\section{Interacting geminal coefficients as permanents, and Borchardt's reduction}

\subsection{Conventions}

Let $\varphi_1,\dots,\varphi_M$ be orthonormal spatial orbitals. The operators $a^\dagger_{k\uparrow}$ and $a^\dagger_{k\downarrow}$ create an electron in $\varphi_k$ with spin up or down. They obey the fermion rule that any two creation operators anticommute, so the square of each is zero. The vacuum is $|0\rangle$. The pair creator of orbital $k$ is
\begin{equation}
P^+_k=a^\dagger_{k\uparrow}a^\dagger_{k\downarrow}.
\label{eq:pair}
\end{equation}

For a set $K=\{\kappa_1<\kappa_2<\dots<\kappa_n\}$ of $n\le M$ orbitals, the doubly occupied determinant is
\begin{equation}
|K\rangle=P^+_{\kappa_1}P^+_{\kappa_2}\cdots P^+_{\kappa_n}|0\rangle .
\label{eq:det}
\end{equation}
The $\binom{M}{n}$ vectors $|K\rangle$ are orthonormal, because they are Slater determinants with different occupations of orthonormal spin orbitals. They span the seniority-zero space of $n$ pairs, in which no orbital is singly occupied.

For an $n\times n$ matrix $A$, with $S_n$ the group of permutations of $1,\dots,n$,
\begin{equation}
\operatorname{per}A=\sum_{\sigma\in S_n}\prod_{i=1}^{n}A_{i\sigma(i)},\qquad
\det A=\sum_{\sigma\in S_n}\operatorname{sgn}(\sigma)\prod_{i=1}^{n}A_{i\sigma(i)} .
\label{eq:perdet}
\end{equation}
The symbol $A^{\circ2}$ denotes the matrix with entries $A_{ij}^2$. It is the entrywise square and not the matrix product $AA$.

\subsection{Statement}

\paragraph{A. Coefficients are permanents.} Let $g$ be an $n\times M$ matrix of complex numbers, one row for each geminal. Then
\begin{equation}
|\Psi\rangle=\prod_{\alpha=1}^{n}\Bigl(\sum_{k=1}^{M}g_{\alpha k}P^+_k\Bigr)|0\rangle
=\sum_{K}c_K|K\rangle,\qquad c_K=\operatorname{per}g_K ,
\label{eq:A}
\end{equation}
where $g_K$ is the $n\times n$ matrix with entries $(g_K)_{\alpha j}=g_{\alpha\kappa_j}$.

\paragraph{B. Borchardt's identity.} Let $x_1,\dots,x_n$ and $y_1,\dots,y_n$ be complex numbers with the $y_j$ distinct and $x_i\neq y_j$ for all $i,j$. For $C_{ij}=1/(x_i-y_j)$,
\begin{equation}
\operatorname{per}(C)\,\det(C)=\det\bigl(C^{\circ2}\bigr).
\label{eq:B}
\end{equation}

\paragraph{C. Reduction.} Let $g_{\alpha k}=1/(u_\alpha-\varepsilon_k)$ with the $u_\alpha$ distinct, the $\varepsilon_k$ distinct, and $u_\alpha\ne\varepsilon_k$ for all $\alpha,k$. Then $\det g_K\neq0$ and
\begin{equation}
c_K=\frac{\det\bigl(g_K^{\circ2}\bigr)}{\det g_K}.
\label{eq:C}
\end{equation}

\subsection{Proof of A}

\paragraph{Algebra of the pair creators.} Moving $P^+_k$ past $P^+_l$ with $k\ne l$ carries each of two creation operators past two others. This makes four exchanges and gives the sign $(-1)^4=1$. Hence
\begin{equation}
P^+_kP^+_l=P^+_lP^+_k .
\label{eq:comm}
\end{equation}
For equal indices, one exchange brings like operators together:
\begin{equation}
(P^+_k)^2=a^\dagger_{k\uparrow}a^\dagger_{k\downarrow}a^\dagger_{k\uparrow}a^\dagger_{k\downarrow}
=-(a^\dagger_{k\uparrow})^2(a^\dagger_{k\downarrow})^2=0 .
\label{eq:nil}
\end{equation}

\paragraph{Expansion.} Choosing one term from each of the $n$ brackets gives
\begin{equation}
|\Psi\rangle=\sum_{k_1=1}^{M}\cdots\sum_{k_n=1}^{M}
\Bigl(\prod_{\alpha=1}^{n}g_{\alpha k_\alpha}\Bigr)P^+_{k_1}\cdots P^+_{k_n}|0\rangle .
\label{eq:expand}
\end{equation}
If two of the indices agree, \eqref{eq:comm} brings their pair creators side by side and \eqref{eq:nil} makes the term vanish. The remaining terms have $n$ distinct indices. Each such list $(k_1,\dots,k_n)$ is an arrangement of one set $K$, so there is one permutation $\sigma$ with $k_\alpha=\kappa_{\sigma(\alpha)}$. Conversely, each pair $(K,\sigma)$ gives one list. By \eqref{eq:comm} the operators can be put in increasing order without a sign, so every arrangement of $K$ yields the same vector $|K\rangle$. Therefore
\begin{equation}
|\Psi\rangle=\sum_K\Bigl(\sum_{\sigma\in S_n}\prod_{\alpha=1}^{n}g_{\alpha\kappa_{\sigma(\alpha)}}\Bigr)|K\rangle ,
\label{eq:collect}
\end{equation}
and the bracket is $\operatorname{per}g_K$ by \eqref{eq:perdet}. This proves A.

For two geminals and $K=\{k,l\}$ the coefficient reads
\begin{equation}
c_{kl}=g_{1k}g_{2l}+g_{1l}g_{2k}.
\label{eq:two}
\end{equation}
The plus sign comes from the commutation of pairs. A product of single-electron creators would give a minus sign in this place, and hence a determinant.

\paragraph{Sign convention.} The coefficient refers to the operator order in \eqref{eq:det}. If the determinant is instead written with all spin-up creators first and all spin-down creators second, each in increasing order of the orbitals, then the spin-up creator of the $j$th pair has to pass $j-1$ spin-down creators. The vector changes by
\begin{equation}
(-1)^{0+1+\dots+(n-1)}=(-1)^{n(n-1)/2}.
\label{eq:sign}
\end{equation}
This factor is the same for every $K$, so it leaves the ratios of coefficients and their absolute squares unchanged.

\subsection{Proof of B}

\paragraph{Sorting the double sum.} Multiplying the two sums in \eqref{eq:perdet} gives
\begin{equation}
\operatorname{per}(C)\det(C)=\sum_{\sigma,\tau\in S_n}\operatorname{sgn}(\tau)
\prod_{i=1}^{n}C_{i\sigma(i)}C_{i\tau(i)} .
\label{eq:double}
\end{equation}
Write $\tau=\pi\sigma$, meaning $\tau(i)=\pi(\sigma(i))$. For fixed $\sigma$, the permutation $\pi$ runs through $S_n$ once as $\tau$ does, and $\operatorname{sgn}\tau=\operatorname{sgn}\pi\,\operatorname{sgn}\sigma$. Define for each $\pi$ the matrix
\begin{equation}
M^{(\pi)}_{ij}=C_{ij}\,C_{i\pi(j)} .
\label{eq:M}
\end{equation}
The sum over $\sigma$ at fixed $\pi$ is then the determinant of this matrix, and
\begin{equation}
\operatorname{per}(C)\det(C)=\sum_{\pi\in S_n}\operatorname{sgn}(\pi)\,\det M^{(\pi)} .
\label{eq:sorted}
\end{equation}
For the identity permutation, $M^{(\pi)}_{ij}=C_{ij}^2$, which contributes $\det(C^{\circ2})$. It remains to show that every other term is zero.

\paragraph{Linear dependence of columns.} Let $\pi$ differ from the identity. It then has a cycle $Z$ of length at least 2, and $\pi(j)\neq j$ for each $j$ in $Z$. The difference of two entries of $C$ in the same row is
\begin{equation}
C_{ij}-C_{i\pi(j)}=\frac{1}{x_i-y_j}-\frac{1}{x_i-y_{\pi(j)}}
=\frac{y_j-y_{\pi(j)}}{(x_i-y_j)(x_i-y_{\pi(j)})} .
\label{eq:partial}
\end{equation}
By \eqref{eq:M} this says
\begin{equation}
\bigl(y_j-y_{\pi(j)}\bigr)M^{(\pi)}_{ij}=C_{ij}-C_{i\pi(j)} .
\label{eq:step}
\end{equation}
Now sum over $j$ in the cycle. As $j$ runs through $Z$, so does $\pi(j)$, and the right side cancels:
\begin{equation}
\sum_{j\in Z}\bigl(y_j-y_{\pi(j)}\bigr)M^{(\pi)}_{ij}
=\sum_{j\in Z}C_{ij}-\sum_{j\in Z}C_{i\pi(j)}=0
\qquad(i=1,\dots,n).
\label{eq:dep}
\end{equation}
The factors $y_j-y_{\pi(j)}$ do not depend on the row $i$, and they are nonzero because the $y_j$ are distinct. Equation \eqref{eq:dep} is therefore a nontrivial linear relation between columns of $M^{(\pi)}$, so $\det M^{(\pi)}=0$. The identity permutation alone survives in \eqref{eq:sorted}, which proves \eqref{eq:B}.

For a cycle of three columns the relation reads
\begin{equation}
(y_1-y_2)C_{i1}C_{i2}+(y_2-y_3)C_{i2}C_{i3}+(y_3-y_1)C_{i3}C_{i1}=0 .
\label{eq:three}
\end{equation}

\subsection{Proof of C}

Set $x_\alpha=u_\alpha$ and $y_j=\varepsilon_{\kappa_j}$. Then $g_K=C$, and B gives
\begin{equation}
c_K\det g_K=\det\bigl(g_K^{\circ2}\bigr).
\label{eq:before}
\end{equation}
Division requires $\det g_K\ne0$. Suppose a combination of the columns of $C$ with coefficients $b_1,\dots,b_n$ vanishes. Over a common denominator, the function
\begin{equation}
f(x)=\sum_{j=1}^{n}\frac{b_j}{x-y_j}=\frac{p(x)}{\prod_{j=1}^{n}(x-y_j)},\qquad
p(x)=\sum_{j=1}^{n}b_j\prod_{l\neq j}(x-y_l),
\label{eq:poly}
\end{equation}
vanishes at $x_1,\dots,x_n$. The polynomial $p$ has degree at most $n-1$ and has these $n$ distinct zeros, so it is identically zero. At $x=y_j$ all terms of $p$ but one vanish, which leaves
\begin{equation}
0=p(y_j)=b_j\prod_{l\ne j}(y_j-y_l).
\label{eq:bj}
\end{equation}
The product is nonzero, so $b_j=0$ for every $j$. The columns of $C$ are linearly independent, $\det g_K\neq0$, and \eqref{eq:C} follows.

\subsection{Consequences}

\paragraph{Row and column factors.} Let $g_{\alpha k}=\lambda_\alpha\mu_k/(u_\alpha-\varepsilon_k)$ with the $u_\alpha$ and $\varepsilon_k$ as in C. Each product in the permanent contains every row once and every column of $K$ once. Hence
\begin{equation}
c_K=\Bigl(\prod_{\alpha=1}^{n}\lambda_\alpha\Bigr)\Bigl(\prod_{k\in K}\mu_k\Bigr)
\frac{\det(C_K^{\circ2})}{\det C_K},\qquad (C_K)_{\alpha j}=\frac{1}{u_\alpha-\varepsilon_{\kappa_j}} .
\label{eq:scaled}
\end{equation}
The factors $\lambda_\alpha$ multiply the whole state by a constant, while the factors $\mu_k$ change the relative weights of the determinants.

\paragraph{Coinciding parameters.} If two of the $u_\alpha$ are equal, both determinants in \eqref{eq:C} have two equal rows, and the ratio takes the undefined form $0/0$. The permanent in \eqref{eq:A} remains defined. When all $u_\alpha$ equal one value $u$, its $n!$ products are equal, and
\begin{equation}
c_K=n!\prod_{k\in K}\frac{1}{u-\varepsilon_k}.
\label{eq:agp}
\end{equation}

\paragraph{Complex parameters.} Let the $\varepsilon_k$ be real, and let the $u_\alpha$ be real or occur in complex-conjugate pairs. Complex conjugation then permutes the rows of $g_K$. A permanent does not change when rows are permuted, so $c_K^*=c_K$ and every coefficient is real.

\paragraph{Operation count.} The definition of $\operatorname{per}g_K$ contains $n!$ products. In Gaussian elimination, the step that clears column $k$ updates the $(n-k)^2$ entries to the right of and below the pivot, after a row exchange if the pivot would be zero. If no nonzero pivot exists, the determinant is zero. The two determinants in \eqref{eq:C} thus need at most
\begin{equation}
2\sum_{k=1}^{n-1}(n-k)^2=\frac{n(n-1)(2n-1)}{3}
\label{eq:count}
\end{equation}
entry updates. For $n=8$ these are 280 updates, against 40320 products in the definition of the permanent.

\subsection{Illustration: a linear chain of four donors}

Consider a model of four equally spaced donors in a semiconductor, with one orbital per donor and four electrons in all. The donor orbitals are taken as orthonormal, with on-site energy zero and hopping element $-t$ between neighbours, where $t>0$. An orbital of the chain with amplitudes $\phi_1,\dots,\phi_4$ satisfies
\begin{equation}
-t(\phi_{i-1}+\phi_{i+1})=\varepsilon\phi_i,\qquad \phi_0=\phi_5=0 .
\label{eq:chain}
\end{equation}
The choice $\phi_i\propto\sin(i\theta)$ satisfies the equation with $\varepsilon=-2t\cos\theta$, because $\sin((i-1)\theta)+\sin((i+1)\theta)=2\cos\theta\,\sin(i\theta)$. It meets the condition at $i=5$ for $\theta=k\pi/5$. The four orbital energies are
\begin{equation}
\varepsilon_k=-2t\cos\frac{k\pi}{5},\qquad k=1,2,3,4 .
\label{eq:levels}
\end{equation}
They are distinct because the cosine decreases strictly between $0$ and $\pi$. In units of $t$ they are $-1.62$, $-0.618$, $0.618$ and $1.62$.

Four electrons form $n=2$ pairs in $M=4$ orbitals, so the seniority-zero space has $\binom42=6$ determinants. The trial state has $g_{\alpha k}=1/(u_\alpha-\varepsilon_k)$ with the assumed parameters $u_1=-1.3\,t$ and $u_2=-0.4\,t$. For $K=\{1,2\}$, in units of $t^{-1}$,
\begin{equation}
g_K=\begin{pmatrix}3.14&-1.47\\ 0.821&4.59\end{pmatrix}.
\label{eq:gnum}
\end{equation}
Its permanent is $13.2\,t^{-2}$. The ratio in \eqref{eq:C} gives the same value in the first row of the table. The table lists all six coefficients from that ratio, with the normalised weights
\begin{equation}
w_K=\frac{c_K^2}{\sum_L c_L^2}.
\label{eq:weight}
\end{equation}

\begin{center}
\begin{tabular}{ccccc}
\hline
$K$ & $\det g_K$ ($t^{-2}$) & $\det(g_K^{\circ2})$ ($t^{-4}$) & $c_K$ ($t^{-2}$) & $w_K$\\
\hline
$\{1,2\}$ & $15.625$ & $206.523$ & $13.217$ & $0.9079$\\
$\{1,3\}$ & $-2.661$ & $9.356$ & $-3.517$ & $0.0643$\\
$\{1,4\}$ & $-1.277$ & $2.349$ & $-1.839$ & $0.0176$\\
$\{2,3\}$ & $3.832$ & $-3.643$ & $-0.951$ & $0.0047$\\
$\{2,4\}$ & $2.298$ & $-1.942$ & $-0.845$ & $0.0037$\\
$\{3,4\}$ & $-0.078$ & $-0.047$ & $0.595$ & $0.0018$\\
\hline
\end{tabular}
\end{center}

The determinant with the two lowest orbitals filled has the largest weight. The four coefficients with one pair moved to an upper orbital are negative, and the coefficient with both pairs moved is positive. The mean number of pairs in orbitals 3 and 4 counts one pair for each of the four middle rows and two for the last:
\begin{equation}
w_{13}+w_{14}+w_{23}+w_{24}+2w_{34}=0.0939 .
\label{eq:upper}
\end{equation}

The dominant weight passes from $\{1,2\}$ to $\{1,3\}$ as $u_2$ moves from near $\varepsilon_2$ to near $\varepsilon_3$. The plot shows four of the six weights $w_K$ against $u_2/t$, with $u_1=-1.3\,t$ held fixed.

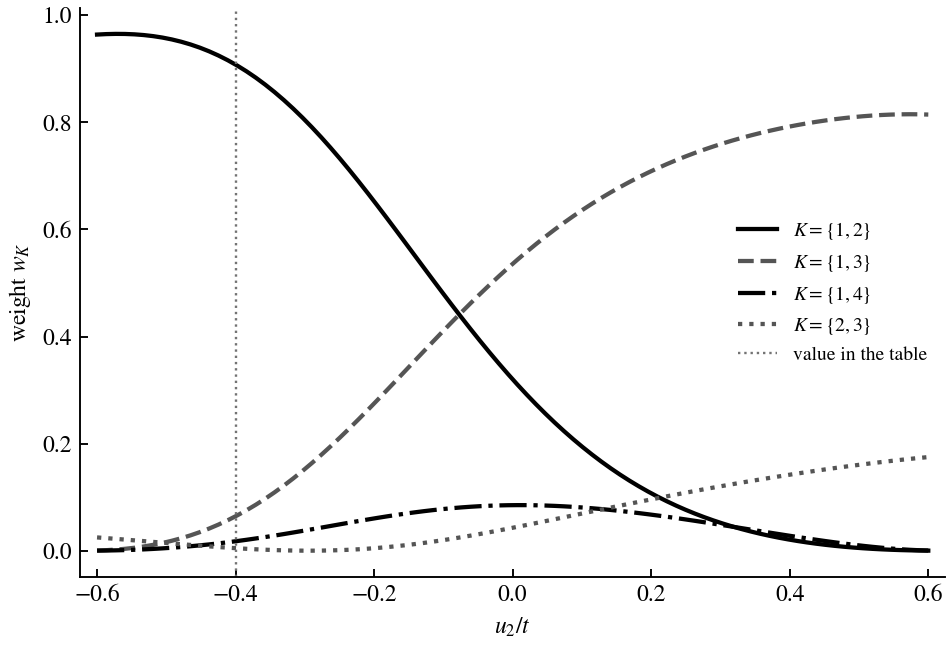

